# Two sites and a step edge: the residence-time algorithm in closed form

**Student:** The residence-time algorithm draws one event and one random time, then jumps. The master equation evolves probabilities continuously. Why should the two agree exactly, and not just on average?

**Lecturer:** Let us test it on a model we can solve. A Si adatom on Si(100) sits on terrace site A or on site B, beside a step edge. It hops A → B and B → A with the same rate $k$. From B it can also attach to the step, state S, with rate $a$. In the model attachment is irreversible and no other event exists.

The algorithm does the following in a state with total rate $R$:

- It picks event $i$ with probability $k_i/R$.
- It advances time by $\tau=-\ln(u)/R$, with $u$ uniform on $(0,1)$ and independent of the pick and of all earlier draws.
- It stops if $R=0$.

Here $R_A=k$, $R_B=k+a$ and $R_S=0$.

**Student:** And the rates?

**Lecturer:** Arrhenius rates at 800 K, with an assumed prefactor of 10¹³ s$^{-1}$ and assumed barriers of 0.7 eV for hopping and 0.8 eV for attachment. They give $k=$ 3.89 × 10⁸ s$^{-1}$ and $a=$ 9.12 × 10⁷ s$^{-1}$. All times below are therefore the model's.

## The master equation's answer

**Student:** Start with the side I trust.

**Lecturer:** The adatom starts on A, so $p_A(0)=1$, and

$$\dot p_A=-kp_A+kp_B,\qquad \dot p_B=kp_A-(k+a)p_B,\qquad \dot p_S=ap_B .$$

Let $f=\dot p_S$ be the probability density of the attachment time. A Laplace transform, $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$, turns the first two equations into algebraic ones. Solving them gives

$$\tilde f(s)=\frac{ak}{(s+k)(s+k+a)-k^2}=\frac{ak}{(s+\lambda_+)(s+\lambda_-)},$$

$$\lambda_\pm=k+\frac a2\pm\sqrt{k^2+\frac{a^2}{4}} .$$

Partial fractions and one integration over time yield

$$f(t)=ak\,\frac{e^{-\lambda_-t}-e^{-\lambda_+t}}{\lambda_+-\lambda_-},\qquad
p_S(t)=1-\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.$$

At $t=$ 20 ns the attached probability is 0.55328.

## The algorithm's answer

**Student:** Now do the algorithm without borrowing that result.

**Lecturer:** First the clock. The condition $\tau>t$ means $u<e^{-Rt}$, which has probability $e^{-Rt}$. So $\tau$ has density $Re^{-Rt}$, and the average of $e^{-s\tau}$ is $R/(R+s)$.

Next the choices. From A the adatom must go to B. From B it returns with probability $q=k/(k+a)=$ 0.810 and attaches with probability $1-q$. A history with $n$ returns contains $n+1$ dwells on A and $n+1$ on B. The dwells are independent, so their averages multiply:

$$\tilde f_{\rm alg}(s)=\sum_{n=0}^{\infty}q^n(1-q)\left[\frac{k}{k+s}\,\frac{k+a}{k+a+s}\right]^{n+1}.$$

Using $q(k+a)=k$ and $(1-q)(k+a)=a$, we get a geometric series:

$$\tilde f_{\rm alg}(s)=\frac{ak}{(k+s)(k+a+s)}\sum_{n=0}^{\infty}\left[\frac{k^2}{(k+s)(k+a+s)}\right]^n=\frac{ak}{(s+k)(s+k+a)-k^2}.$$

That is the master equation's transform for every $s>0$. Equal transforms belong to equal distributions, so the whole attachment-time distribution agrees.

**Student:** Transforms hide things. Can you show me the same number in real time?

**Lecturer:** Let $y$ be the total time spent on A. The sum of $n+1$ dwells of rate $k$ has density $k^{n+1}y^ne^{-ky}/n!$, and the dwells on B have the same form with rate $k+a$ and total time $t-y$. Multiply by $q^n(1-q)$, integrate over $y$ and sum over $n$:

$$f_{\rm alg}(t)=ak\int_0^t I_0\!\left(2k\sqrt{y(t-y)}\right)e^{-ky-(k+a)(t-y)}\,dy,$$

where $I_0(z)=\sum_n (z^2/4)^n/(n!)^2$ is a modified Bessel function. For the mean, the expected number of A–B rounds is $1/(1-q)=(k+a)/a$, and each round lasts $1/k+1/(k+a)$ on average.

| Quantity | Master equation | Algorithm's histories |
|---|---|---|
| $f$ at 20 ns, in ns$^{-1}$ | 0.019191 | 0.019191 |
| Mean attachment time, in ns | 24.488 | 24.488 |

Both means equal $2/a+1/k$.

## Two attempted shortcuts

**Student:** If the mean is right, why not advance by $1/R$ and save a logarithm?

**Lecturer:** The mean would survive, but the distribution would not. With fixed steps no adatom could attach before $1/k+1/(k+a)=$ 4.65 ns. The master equation has already attached a fraction 0.137 by then.

The attached probability $p_S$ from the master equation is plotted against time $t$ for an adatom that starts on A, with the rates held at their values for 800 K. The vertical line marks $1/k+1/(k+a)$, the earliest attachment time with fixed steps. The curve has already risen clearly above zero to the left of this line, where fixed steps would allow no attachment at all.

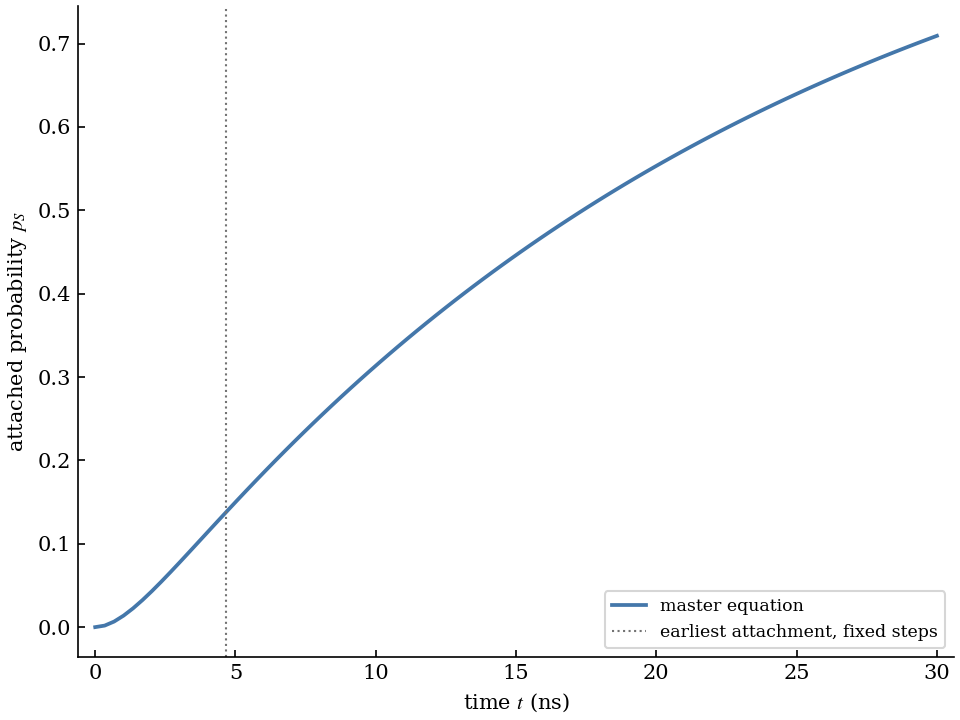

**Student:** Then let me keep the logarithm but use the same $u$ for the event and the time.

**Lecturer:** Suppose you return from B when $u<q$ and attach otherwise. Every attachment then has $u\ge q$, so its last dwell is at most $\ln(1/q)/(k+a)=$ 0.438 ns. With independent draws, a fraction $e^{-\ln(1/q)}=q$ of attachments has a longer last dwell. Your shortcut removes all of them.

## The general statement

**Student:** Fine, three states work. What about a surface with many configurations?

**Lecturer:** Take finitely many configurations and time-independent rates $k_{ij}$ from $i$ to $j\ne i$, with $R_i=\sum_{j\ne i}k_{ij}$. Let $P_{ij}(t)$ be the probability that the algorithm, started in $i$, is in $j$ at time $t$. Either no jump has occurred, or the first one came at some $\tau$:

$$P_{ij}(t)=\delta_{ij}e^{-R_it}+\int_0^t e^{-R_i\tau}\sum_{l\ne i}k_{il}P_{lj}(t-\tau)\,d\tau .$$

The factor $k_{il}e^{-R_i\tau}$ is the choice probability $k_{il}/R_i$ times the clock density $R_ie^{-R_i\tau}$. Substitute $\tau=t-t'$, multiply by $e^{R_it}$ and differentiate:

$$\dot P_{ij}=\sum_{l\ne i}k_{il}P_{lj}-R_iP_{ij}.$$

Define $Q_{ij}=k_{ij}$ for $i\ne j$ and $Q_{ii}=-R_i$. Then $\dot P=QP$ with $P(0)=1$, so $P=e^{Qt}$.

**Student:** That has $Q$ on the left. The master equation, with $p$ a row of probabilities, reads $\dot p=pQ$.

**Lecturer:** $Q$ commutes with $e^{Qt}$, so $\dot P=PQ$ too. Each row of $P$ obeys the master equation. For our adatom,

$$Q=\begin{pmatrix}-k&k&0\\k&-(k+a)&a\\0&0&0\end{pmatrix},$$

and the A–S element of $e^{Qt}$ at 20 ns is 0.55328, the attached probability we found by hand.

**Student:** That fixes probabilities at one time. You promised the jump process itself.

**Lecturer:** Suppose a dwell has already lasted $t$. The probability that it lasts $t'$ longer is $e^{-R(t+t')}/e^{-Rt}=e^{-Rt'}$, whatever $t$ was, and the event choice is independent of the dwell. Given the present state, the future therefore does not depend on the past. Probabilities at several successive times are then products of elements of $e^{Q\Delta t}$, with $\Delta t$ the interval between them. Those are the joint probabilities of the master equation's jump process, so the algorithm samples that process without a time-step error.